BREAKUP WAVELENGTH OF A SILICIDE NANOWIRE

Conventions. The wire axis is z, the angle around it is θ, the unperturbed radius is R. The surface energy γ and the surface diffusivity D are the same for every orientation and place (isotropic wire). Elastic stress, evaporation and reaction with the surroundings are left out of the model. The mobile species is one formula unit of volume Ω; in PtSi this means that Pt and Si move together in the ratio 1:1. The curvature κ is the sum of the two principal curvatures, positive for a convex solid: κ = 1/R for a cylinder, κ = 2/a for a sphere of radius a. A ripple has wavenumber k and wavelength λ = 2π/k. Logarithms are natural.

Problem 1. Chemical potential of a curved surface

Show that a formula unit added to a surface of curvature κ raises the surface energy by μ = γΩκ.

Solution. Push a surface patch dA outward along its normal by a small distance u. An arc along a principal direction with curvature κ₁ is stretched by the factor 1 + κ₁u, and the other principal direction by 1 + κ₂u. The new area is

(1 + κ₁u)(1 + κ₂u) dA = (1 + κu) dA + terms of order u².

If u varies along the surface, its slope adds area of second order. To first order, then:

area gained = κu dA,
volume gained = u dA.

The area gained per added volume is κ, so the energy per added volume is γκ and the energy per formula unit is

μ = γΩκ,

counted from a flat surface. The sphere confirms the factor: d(4πa²)/d(4πa³/3) = 8πa/(4πa²) = 2/a = κ.

Problem 2. The law of motion

Let ν be the number of mobile formula units per surface area, and let their drift obey the Nernst–Einstein relation. Find the normal velocity v of the surface, positive outward.

Solution. The force on a unit is −∇ₛμ, with ∇ₛ the gradient along the surface. Its drift velocity is D/(k_BT) times this force. The flux, in units per length and time, is

J = −(Dν/k_BT) ∇ₛμ.

Where flux converges, the surface advances by Ω per deposited unit:

v = −Ω ∇ₛ·J = (DνΩ/k_BT) ∇ₛ²μ.

With μ from Problem 1,

v = B ∇ₛ²κ, B = DνγΩ²/(k_BT).

B is the capillary diffusion coefficient, with unit m⁴/s. Material leaves places of high κ and collects at places of low κ.

A buried wire obeys the same law if γ is the interface energy, if D and ν describe the formula units at the interface, and if the matrix yields to the changing shape without stress or transport resistance of its own. Under these premises everything below holds for interface diffusion too.

Problem 3. Which ripples lower the energy?

Give the wire the shape r = R₀ + ε cos kz with ε ≪ R, kε ≪ 1 and the volume of the original cylinder. Find the change of surface area per length to order ε².

Solution. The mean of cos² over a period is 1/2, so the volume per length is π(R₀² + ε²/2). Setting this equal to πR² gives

R₀ = R − ε²/(4R) + terms of order ε⁴.

The ripple therefore lowers the mean radius. The area per length is the mean of 2πr√(1 + r′²), where r′ = dr/dz. With √(1 + r′²) ≈ 1 + r′²/2 and the mean of r′² equal to ε²k²/2,

area per length = 2π(R₀ + Rε²k²/4).

Inserting R₀ leaves the change

ΔA = (πε²/2R)(k²R² − 1).

The first term is the area cost of the slopes, the second is the gain from the smaller mean radius. The gain wins for kR < 1, that is, for

λ > 2πR.

This gives the sign of the energy change. The growth rate needs the law of motion.

Problem 4. Curvature of a nearly round wire

Let r = R + δ(θ, z) with small δ and small slopes. Find κ to first order in δ. Subscripts on r and δ denote partial derivatives.

Solution. By Problem 1, κ is the change of area per change of volume under a local displacement. In cylindrical coordinates

area = ∫∫ √(r² + r_θ² + r²r_z²) dθ dz,
volume = ∫∫ (r²/2) dθ dz.

Up to second order in the slopes, the area integrand is

r + r_θ²/(2r) + r r_z²/2.

Vary r locally and integrate the slope terms by parts. To first order in δ, the area changes per unit of ∫∫ δr dθ dz by

1 − δ_θθ/R − Rδ_zz.

The volume changes by r = R + δ. The quotient is

κ = 1/R − δ/R² − δ_θθ/R² − δ_zz.

The term −δ/R² drives the instability: a thinner section has a larger hoop curvature. The term −δ_zz opposes it: along the axis, a neck is concave and a bulge is convex.

Problem 5. Growth rates of all modes

Insert δ = ε(t) cos(mθ) cos(kz), with m = 0, 1, 2, …, into the law of motion. Which modes can grow?

Solution. For this mode, Problem 4 gives

κ − 1/R = [k² + (m² − 1)/R²] δ.

The constant 1/R has no gradient. To first order the surface Laplacian can therefore be taken on the unperturbed cylinder, where ∇ₛ² = ∂²/∂z² + (1/R²)∂²/∂θ². It multiplies the mode by −(k² + m²/R²). The normal velocity is dδ/dt to first order, hence dε/dt = ωε with

ω = B (k² + m²/R²) [(1 − m²)/R² − k²].

For m = 1 the bracket is −k², and for m ≥ 2 it is negative. Hence ω ≤ 0 for every m ≥ 1: no mode that varies around the circumference grows. For m = 0,

ω = B k² (1/R² − k²).

This is positive for 0 < kR < 1, the range in which Problem 3 found an energy gain.

A second route starts from the law of motion for an axisymmetric wire of any slope:

∂r/∂t = (B/r) ∂/∂z [ (r/√(1 + r′²)) ∂κ/∂z ],
κ = 1/(r√(1 + r′²)) − r″/(1 + r′²)^(3/2).

Linearised about r = R, it returns the same ω. Multiplied by 2πr and integrated over a period, its right side vanishes, because the bracket has equal values at both ends. The volume is conserved.

Problem 6. The fastest ripple

Find the wavelength of the fastest mode on a long wire, and its growth rate.

Solution. Put s = (kR)². Then

ω = (B/R⁴) s(1 − s) = (B/R⁴) [1/4 − (s − 1/2)²].

The square vanishes at s = 1/2, so

k_m = 1/(√2 R),
λ_m = 2√2 π R = 8.89 R,
ω_m = B/(4R⁴).

The two factors of ω show the competition. The factor s comes from the Laplacian: in a long ripple the gradients are weak and the material travels far. The factor 1 − s comes from the curvature: in a short ripple the axial curvature cancels the hoop curvature. Three wavelengths show the course:

λ = 2πR: s = 1, ωR⁴/B = 0
λ = 2√2 πR: s = 1/2, ωR⁴/B = 1/4
λ = 4πR: s = 1/4, ωR⁴/B = 3/16

The fastest wavelength is √2 times the limiting one. It contains neither γ nor D nor T. In this model a change of annealing temperature changes the rate of breakup, while λ_m stays fixed by the radius.

The growth rate climbs steeply from zero at λ = 2πR to its maximum at λ_m, then falls off slowly towards long wavelengths. Plotted is ωR⁴/B for the axisymmetric mode, m = 0, against λ/R; in these units one curve holds for every R and B.

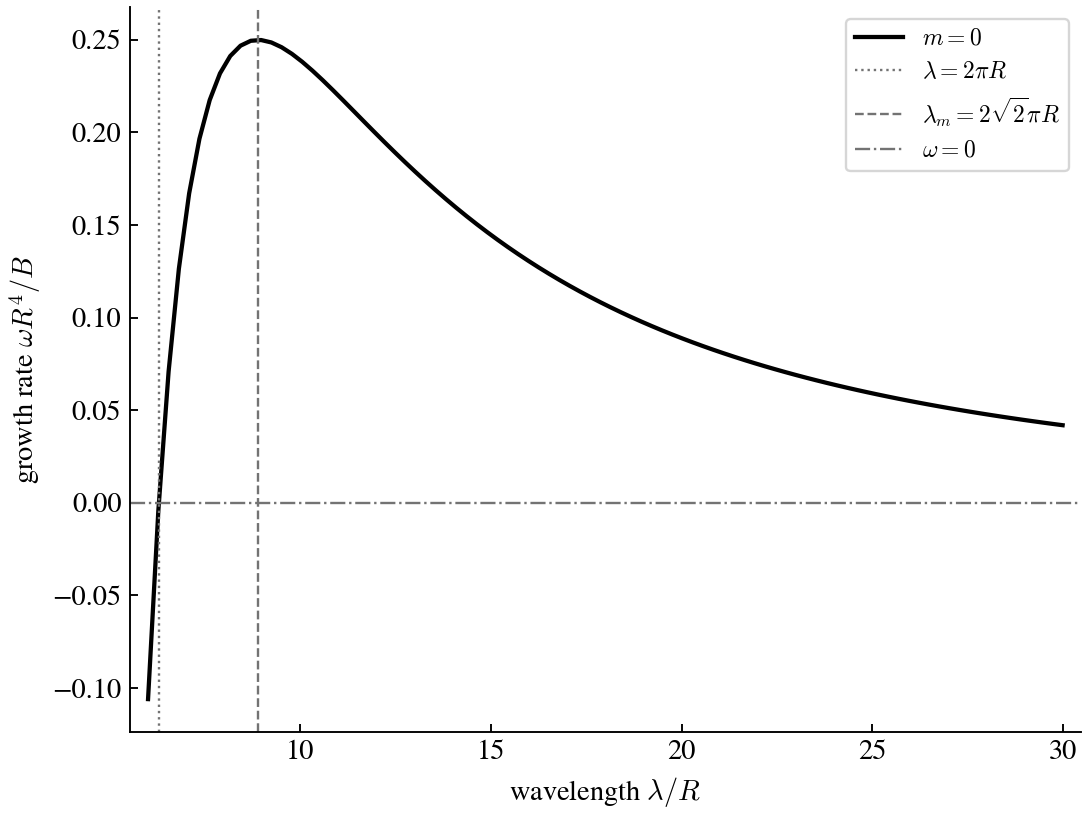

Problem 7. From ripple to spheres

Suppose that the material of each wavelength λ ends as one free sphere. Find its radius a, and the wavelength above which the spheres have less area than the wire.

Solution. Volume conservation, 4πa³/3 = πR²λ, gives

a = (3R²λ/4)^(1/3).

The ratio of the areas is

4πa²/(2πRλ) = 2a²/(Rλ) = 3R/(2a),

where the last step uses λ = 4a³/(3R²). The ratio is below 1 for a > 3R/2, which means

λ > 9R/2.

This limit lies below 2πR. For 9R/2 < λ < 2πR the spheres have less energy than the wire, yet a small ripple of that wavelength raises the energy and decays. A lower final energy is thus not sufficient for the linear instability.

At λ = λ_m,

a = (3√2 π/2)^(1/3) R = 1.88 R,
area ratio = 0.797,
gap between neighbours = λ_m − 2a = 5.12 R.

The gap is positive, so the spheres are separate.

Problem 8. A wire of finite length

The wire runs between two flat walls at z = 0 and z = L. It meets them at a right angle, and no material passes into them. Find the allowed axisymmetric modes and the condition for instability.

Solution. The right angle requires δ_z = 0 at the walls. Zero flux requires ∂κ/∂z = 0 there; to first order, with δ_z = 0, this means δ_zzz = 0. Both conditions are met by

δ = ε cos(nπz/L), n = 1, 2, 3, …

These cosines, with the constant, represent any axisymmetric profile between the walls; volume conservation removes the constant at first order. The wavelength is 2L/n, and

s_n = (nπR/L)², ω_n = (B/R⁴) s_n(1 − s_n).

A mode grows if s_n < 1, or n < L/(πR). The mode n = 1 is the last to be stabilised as L shrinks, so the wire is linearly stable for L ≤ πR.

A longer wire selects the integer n with the largest s_n(1 − s_n). This function rises up to s = 1/2 and then falls. An n that beats both of its neighbours therefore beats all other n.

Problem 9. How long may the anneal last?

Each mode starts with an amplitude of at most ε₀. The linear description is to be used up to the amplitude fR, with f a chosen small fraction and fR > ε₀. Find a safe annealing time at fixed temperature, and the radius needed for a given time t.

Solution. No mode grows faster than ω_m, so each amplitude obeys

ε(t) ≤ ε₀ exp[Bt/(4R⁴)].

With the allowed gain g = fR/ε₀, every mode stays within the limit up to

t_s = (4R⁴/B) ln g.

On a long wire the fastest mode, if it starts with ε₀, reaches the limit at t_s. At fixed g, doubling the radius multiplies this time by 2⁴.

Solved for the radius at fixed g, the condition t ≤ t_s becomes

R ≥ R_min = [Bt/(4 ln g)]^(1/4).

The time t_s marks the end of the chosen linear range. Pinch-off lies beyond that range.

Problem 10. PtSi nanowire during annealing

A model PtSi nanowire has radius 15 nm and length 550 nm, and ends at two walls as in Problem 8. It is annealed for 30 s, either at 900 K or at 1000 K, with the temperature constant during that time. The following parameters are assumed:

surface energy γ = 1.5 J/m²
volume per formula unit Ω = 0.03 nm³
mobile units per area ν = 10 nm⁻²
diffusivity D = D₀ exp(−E/k_BT), D₀ = 10⁻⁶ m²/s, E = 1.5 eV
initial amplitude of each mode ε₀ = 0.1 nm
limit of the linear range f = 0.1

Find the selected wavelength, the outcome of both anneals, and the highest temperature at which every mode stays within the linear limit. The temperatures and times found are those of the model wire.

Solution.

(a) Wavelength. For a long wire of this radius,

limiting wavelength 2πR = 94.2 nm,
fastest wavelength 2√2 πR = 133 nm.

The finite wire has L/(πR) = 11.7, hence 11 growing modes. Relative to ω_m, the rates 4s_n(1 − s_n) near the maximum are

n = 7: 0.921
n = 8: 0.996
n = 9: 0.964

The mode n = 8 beats both neighbours and is the fastest. Its wavelength is 2L/8 = 138 nm: the walls shift the selected wavelength from λ_m to the nearest competitive value that fits the length.

(b) Outcome of the anneals. The allowed gain is g = fR/ε₀ = 15, with ln g = 2.71. Problems 2 and 9 give

at 900 K: B = 4330 nm⁴/s, t_s = 127 s
at 1000 K: B = 2.70 × 10⁴ nm⁴/s, t_s = 20.3 s

At 900 K the anneal is shorter than t_s, and every mode stays within the linear limit. At 1000 K the mode n = 8, starting with ε₀, reaches the limit after t_s/[4s₈(1 − s₈)] = 20.4 s, before the anneal ends. With the same gain g, the higher temperature calls for a radius of at least R_min = 16.5 nm, more than the wire has.

(c) Highest temperature. Set t_s equal to the annealing time t and write y = E/(k_BT). Since

B = (D₀νγΩ²/E) y exp(−y),

the condition becomes

y exp(−y) = q, q = 4R⁴E ln g/(D₀νγΩ²t),

or y − ln y = −ln q. For y > 1 the left side increases with y, so there is one root in this range, y = 17.8. It gives

T = E/(k_By) = 977 K.

In the range y > 1, B increases with temperature. Below this T the bound of Problem 9 therefore keeps every mode within the limit for the whole anneal.

(d) Final shape. Suppose that the hotter wire is held until the selected ripple has turned into spheres, with half spheres where a bulge sits at a wall. Problem 7 with λ = 2L/8 gives

sphere radius a = 28.5 nm,
gap λ − 2a = 80.5 nm.

The gap is positive, so the silicide no longer forms a continuous path between the walls.

Result. Under the stated premises, an isotropic long wire is unstable for λ > 2πR, its fastest ripple has λ_m = 2√2 πR, and that ripple grows at the rate B/(4R⁴).